# How much Pt stays on a wafer after n fresh collection droplets?

## Question

One face of a 150 mm wafer carries Pt at a mean density of 10¹¹ cm$^{-2}$. I collect it by scanning droplets over the whole face, with a total liquid volume $V$ of 0.4 cm³. The Pt partitions between liquid and surface: at equilibrium its surface density is $K$ times its concentration in the liquid. For my estimate I assume the ratio $V/(KA)$ = 1, where $A$ is the scanned area. The capacities of the liquid and the surface are then equal, $V=KA$.

One droplet of volume $V$ then takes half of the Pt. If I split the same volume into $n$ fresh droplets, how much is left? Can I remove everything by making $n$ large enough?

## Short answer

No. If each droplet is scanned back and forth until it is in equilibrium with the whole area, the fraction left is

$$R_n=\left(1+\frac{V}{nKA}\right)^{-n}.$$

At fixed $V$ this falls with every increase of $n$, but it stays above its limit

$$R_\infty=e^{-V/(KA)} .$$

For $V=KA$ the fraction goes from 0.500 with one droplet towards 0.368 with very many.

**Conventions.** The surface density $\sigma$ is a number of Pt atoms per area and the concentration $c$ a number per volume, so $K=\sigma/c$ is a length. All $n$ droplets have the same volume $v=V/n$. I write

$$\beta=\frac{V}{KA},\qquad b=\frac{v}{KA}=\frac{\beta}{n}.$$

The capacity of a phase is the number of atoms it holds per unit of $c$: $V$ for all the liquid, $v$ for one droplet, $KA$ for the surface. Hence $\beta$ and $b$ are ratios of capacities.

**Premises of both routes.** Every droplet starts free of Pt, keeps its volume during the scan and is withdrawn completely. Pt is neither supplied from elsewhere nor lost to anything but the droplet. $K$ is the same at every place, for every droplet and at every Pt density that occurs.

## Route 1: a balance for each droplet

**One droplet.** Let $N_{i-1}$ be the number of Pt atoms on the area before droplet $i$ arrives. At the end of its scan the droplet has concentration $c_i$, and the area has density $\sigma_i=Kc_i$ throughout. No atom has been lost, so

$$N_{i-1}=A\sigma_i+vc_i=A\sigma_i\left(1+\frac{v}{KA}\right).$$

Withdrawing the droplet removes the $vc_i$ atoms in it. What remains is $N_i=A\sigma_i$, and therefore

$$N_i=\frac{N_{i-1}}{1+b}.$$

**All droplets.** The next droplet is fresh and has the same volume, so the same factor applies again. After $n$ droplets

$$R_n=\frac{N_n}{N_0}=(1+b)^{-n}=\left(1+\frac{\beta}{n}\right)^{-n}.$$

**Fall with $n$.** Take the logarithm, $-\ln R_n=L(n)$, and let its argument be a continuous variable $x>0$:

$$L(x)=x\ln\left(1+\frac{\beta}{x}\right),\qquad L'(x)=\ln\left(1+\frac{\beta}{x}\right)-\frac{\beta}{x+\beta}.$$

With $u=\beta/x$ the derivative is

$$L'=\ln(1+u)-\frac{u}{1+u}=\int_0^u\frac{t}{(1+t)^2}\,dt>0 .$$

So $L$ rises with $x$, and $R_n=e^{-L(n)}$ falls with $n$.

**Limit.** For $t>0$ we have $1-t<1/(1+t)<1$. Integration from 0 to $u$ gives

$$u-\frac{u^2}{2}<\ln(1+u)<u .$$

Put $u=\beta/n$ and multiply by $n$:

$$\beta-\frac{\beta^2}{2n}<L(n)<\beta .$$

In terms of the fraction left, this reads

$$e^{-\beta}<R_n<e^{-\beta}\,e^{\beta^2/(2n)} .$$

The upper bound tends to the lower one as $n\to\infty$. This proves the limit $e^{-\beta}$, and it also bounds how far a finite $n$ stays above it.

## Route 2: the path of one Pt atom

This route does not presuppose equilibrium with the whole area. It starts from exchange under the droplet's footprint and finds out where repeated scanning leads.

**One stop of the droplet.** Divide the area into $M$ equal patches of area $a=A/M$, each the size of the footprint. An atom is either on one of the patches $1,\dots,M$ or in the droplet, which I call state 0. The droplet stops on patch $j$ until the exchange there is complete. An atom that was on this patch or in the droplet is then found

- on the patch with probability $p=\dfrac{Ka}{Ka+v}$,
- in the droplet with probability $1-p=\dfrac{v}{Ka+v}$.

These probabilities express the linear equilibrium, since the ratio of mean surface density to mean concentration is

$$\frac{p/a}{(1-p)/v}=K .$$

Atoms on the other patches stay where they are. If $P_0$ and $P_j$ are the probabilities before the stop, the stop changes them to

$$P_j\to p\,(P_j+P_0),\qquad P_0\to(1-p)(P_j+P_0).$$

**A distribution that no stop changes.** Try

$$w_0=\frac{v}{KA+v},\qquad w_j=\frac{Ka}{KA+v}\quad(j=1,\dots,M).$$

The sum of all these is 1 because $Ma=A$. At a stop on patch $j$,

$$p\,(w_j+w_0)=\frac{Ka}{Ka+v}\cdot\frac{Ka+v}{KA+v}=w_j ,$$

and the remainder of $w_j+w_0$ is $w_0$. The distribution is thus unchanged by a stop on any patch, and so by a whole pass over patches $1$ to $M$.

**Every start leads there.** Let $T$ be the matrix of transition probabilities for one pass.

- An atom that starts the pass in the droplet can end it in any state. It can stay in the liquid up to patch $j$ and be left there, or stay in the liquid to the end.
- An atom that starts on patch $j$ can be picked up there and stay in the liquid to the end.

Each of these paths has positive probability because $0<p<1$. Hence two passes can take an atom from any state, through the droplet, to any state, and all elements of $T^2$ are positive. By the Perron–Frobenius theorem for stochastic matrices, the distribution after many passes then tends to one limit from every start. That limit is $w$, since $w$ is unchanged by $T$.

The probability that the atom is on the wafer when the droplet is withdrawn is therefore

$$q=\sum_{j=1}^{M}w_j=\frac{KA}{KA+v}=\frac{1}{1+b}.$$

The number of patches has dropped out.

**All droplets.** An atom that survives the first droplet sits on some patch. The limit does not depend on which one, so it survives the second droplet with the same probability $q$, and so on. It survives all $n$ with probability $q^n$. The expected fraction left is this probability:

$$R_n=q^n=\left(1+\frac{\beta}{n}\right)^{-n}.$$

**Fall and limit, by counting terms.** The binomial theorem gives

$$\frac{1}{R_n}=\left(1+\frac{\beta}{n}\right)^n=\sum_{k=0}^{n}\frac{\beta^k}{k!}\prod_{j=0}^{k-1}\left(1-\frac{j}{n}\right),$$

where the empty product for $k=0$ is 1. When $n$ increases by one, no factor $1-j/n$ decreases, and a new positive term joins the sum. So $1/R_n$ rises and $R_n$ falls.

No product exceeds 1, which gives $1/R_n\le\sum_{k=0}^{n}\beta^k/k!<e^\beta$. For a lower bound, keep the terms up to a fixed $k=m$. As $n\to\infty$ their products tend to 1, so the limit of $1/R_n$ is at least $\sum_{k=0}^m\beta^k/k!$. This holds for every $m$, and these sums tend to $e^\beta$. The limit of $1/R_n$ is therefore $e^\beta$, in agreement with Route 1.

## Your wafer

The whole face has an area of 177 cm² and carries 1.77 × 10¹³ Pt atoms at the start. The assumption $V=KA$ means $\beta=1$ and

$$K=\frac{V}{A},$$

which is 0.0226 mm. This is a parameter of your model, and the results below are those of the model.

| Droplets $n$ | Volume of each (mm³) | Fraction left | Density left (cm$^{-2}$) |
|---|---|---|---|
| 1 | 400 | 0.500 | 5.00 × 10¹⁰ |
| 2 | 200 | 0.444 | 4.44 × 10¹⁰ |
| 4 | 100 | 0.410 | 4.10 × 10¹⁰ |
| 8 | 50 | 0.390 | 3.90 × 10¹⁰ |
| $n\to\infty$ | → 0 | 0.368 | 3.68 × 10¹⁰ |

**Unequal droplets do not help.** For volumes $v_i$ with sum $V$, the balance of Route 1 gives a fraction left of $\prod_i(1+v_i/(KA))^{-1}$. By the inequality of arithmetic and geometric means,

$$\prod_{i=1}^{n}\left(1+\frac{v_i}{KA}\right)\le\left(1+\frac{V}{nKA}\right)^n ,$$

with equality for equal volumes. The equal split leaves the least.

**More liquid does help.** Suppose the fraction left is to be at most $f$. Because $R_n>e^{-V/(KA)}$, the total volume must satisfy

$$V>KA\ln\frac{1}{f}$$

however finely it is divided. For $f$ = 0.01 and the same $K$, the bound is 1.84 cm³. With droplets of fixed volume $v$, the fraction $(1+b)^{-n}$ tends to zero as $n$ grows, because the total volume $nv$ now grows too. Droplets of 100 mm³ reach this $f$ at $n$ = 21, which takes 2.10 cm³ in all.

The step from $R_n>e^{-V/(KA)}$ to a least total volume is illustrated by plotting the fraction left against $V/(KA)$, with the number of equal droplets $n$ held fixed along each curve. Finer division lowers the curve, but never below the one for $n\to\infty$, which meets the line $f$ = 0.01 at $V/(KA)$ = 4.61. The curves lie close together at small $V/(KA)$ and spread apart as it grows, so dividing the liquid matters more when there is more of it.

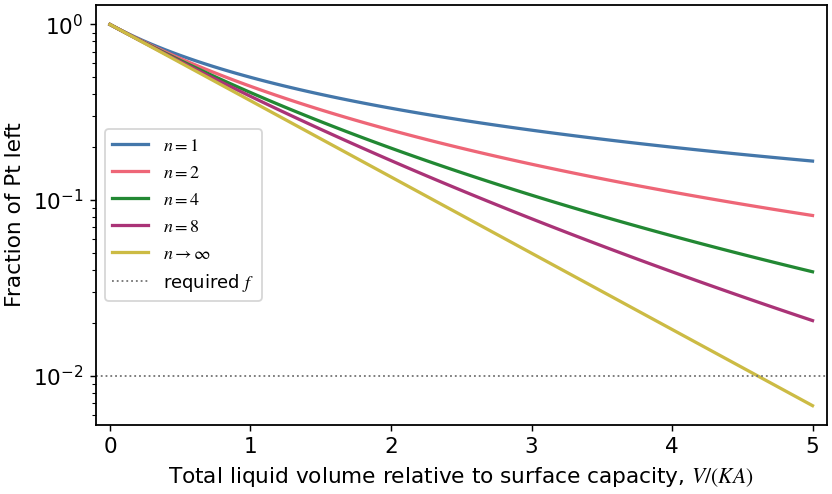

**Two droplets are enough to find $K$.** Analyse the first two droplets separately instead of pooling them. They contain

$$m_1=N_0(1-q),\qquad m_2=N_0\,q(1-q)$$

atoms. Their ratio is $m_2/m_1=q=1/(1+b)$, so

$$N_0=\frac{m_1^2}{m_1-m_2},\qquad K=\frac{v}{A}\,\frac{m_2}{m_1-m_2}.$$

In your model, with four droplets, $m_1$ is 3.53 × 10¹² and $m_2$ is 2.83 × 10¹². The first formula turns these two numbers back into the 1.77 × 10¹³ atoms that were there at the start. If you pool all $n$ droplets instead, divide the number of atoms found by $1-R_n$ to get $N_0$.

## What each route assumes

Both routes use the premises listed under the short answer. They differ in what they add.

**Route 1** takes equilibrium between the droplet and the whole area as a premise. It needs no footprint, no scan path and no atoms: $N$ may be any conserved amount. It says nothing about how the equilibrium is reached.

**Route 2** replaces that premise by four others:

1. The liquid in the droplet is well mixed.
2. The exchange under the footprint is complete before the droplet moves on.
3. The probability $p$ does not depend on where the other Pt atoms are.
4. The same droplet passes over all patches many times.

Equilibrium with the whole area is then a result. The route yields an expected fraction. If the atoms also move independently, the number left has a binomial distribution with relative standard deviation $\sqrt{(1-R_n)/(R_nN_0)}$. For four droplets on your wafer this is 2.9 × 10⁻⁷.

**Why the many passes matter.** Let a fresh droplet make a single pass over a uniformly contaminated area. Let $x_j$ be the expected share of the Pt in the droplet after stop $j$. Each patch brings a share $1/M$, so

$$x_j=(1-p)\left(x_{j-1}+\frac1M\right),\qquad x_0=0 .$$

The constant solution of this recursion is $(1-p)/(pM)=v/(KA)=b$. The deviation from it shrinks by the factor $1-p$ at each stop, which gives

$$x_M=b\left[1-(1-p)^M\right],\qquad 1-p=\frac{1}{1+1/(Mb)} .$$

For a footprint much smaller than the area, $M\to\infty$ and $(1-p)^M\to e^{-1/b}$. One pass therefore leaves the fraction

$$S(b)=1-b\left(1-e^{-1/b}\right).$$

For one droplet with $b=1$ this is 0.368, less than the 0.500 left at equilibrium with the whole area. The droplet is cleaner at the start of its path than at the end, and the surface it leaves behind is cleaner there too. If the loaded droplet keeps circulating, the fraction on the wafer goes to 0.500, so there is a net return of Pt to the surface.

A single pass can even go below $e^{-V/(KA)}$. For one droplet with $V/(KA)$ = 0.5 it leaves 0.568, whereas the exponential is 0.607. The formula for $R_n$ and its exponential limit thus belong to droplets that are brought to equilibrium with the whole area before they are withdrawn.